# Coefficients and eigenvalues of a two-projector pseudopotential

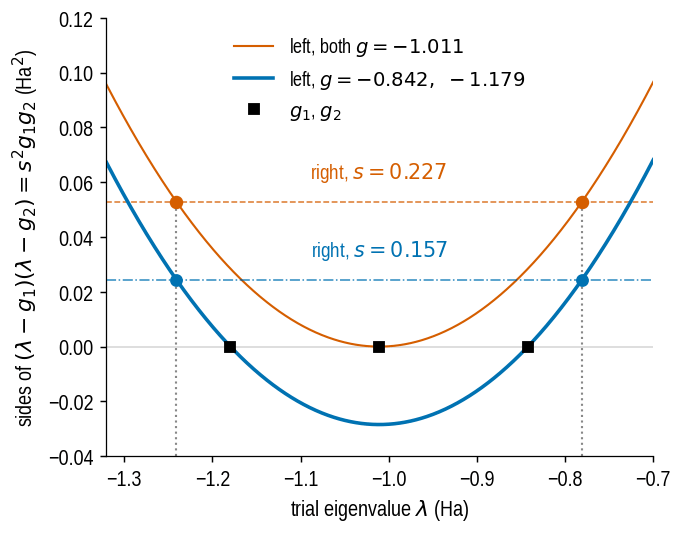

**Figure 1.** Graphical solution for the nonzero eigenvalues of one nonlocal operator, written in two ways as $V=\sum_i g_i|e_i\rangle\langle e_i|$ with unit-length projectors of overlap $s=\langle e_1|e_2\rangle$. Parabolas show the left side of the equation on the vertical axis, horizontal lines the right side. Blue: form obtained by diagonalizing the matrix $B_{ij}=\langle\phi_i|V|\phi_j\rangle$ of the pseudo-functions $\phi_i$. Orange: equal-coefficient form constructed from the eigenvalues. Squares mark the coefficients, circles the solutions; dotted verticals connect equal eigenvalues. The operator is the nonlocal s-channel part of a model hydrogen pseudopotential built from 1s and 2s, with core radius 1.5 bohr.

The coefficients of a diagonal separable form need not be eigenvalues, even when every projector has unit length. In Fig. 1 the blue circles lie outside the pair of blue-curve zeros: the strongest attraction of $V$ is $-1.241$ Ha, although neither coefficient is below $-1.179$ Ha. The equal-coefficient form is more deceptive. Its single square at $-1.011$ Ha suggests a degenerate operator, yet the orange circles show the same two distinct eigenvalues. Here the splitting comes entirely from the overlap, $\lambda=g(1\pm s)$. The lower eigenfunction is proportional to $e_1+e_2$, and its squared projections on $e_1$ and $e_2$ add up to $1+s=1.227$, which is how the attraction exceeds both coefficients.

What the two forms share is the height of each horizontal line above the minimum of its own parabola. For the blue pair, this is about $0.024+0.028=0.052\ \mathrm{Ha}^2$ as read from the axis, in agreement within reading accuracy with the orange line's height of $0.053\ \mathrm{Ha}^2$ above zero. The square root, $0.23$ Ha, is half the eigenvalue splitting. Separating the coefficients lowers the parabola, and the smaller overlap lowers the line by the same amount. Orthogonal projectors are the limit in which the line reaches zero and squares and circles coincide. The orange form is the opposite extreme: at fixed sum, equal coefficients have the largest product, so $|s|=0.227$ is the largest overlap that any two-term form of this operator with unit-length projectors can have. The outward displacement is not general, however. It requires coefficients of equal sign; for opposite signs and nonzero overlap the right side is negative, and the eigenvalues lie between the coefficients. These eigenvalues characterize $V$ for the chosen local potential and pseudo-functions; they are not energy levels of the atom.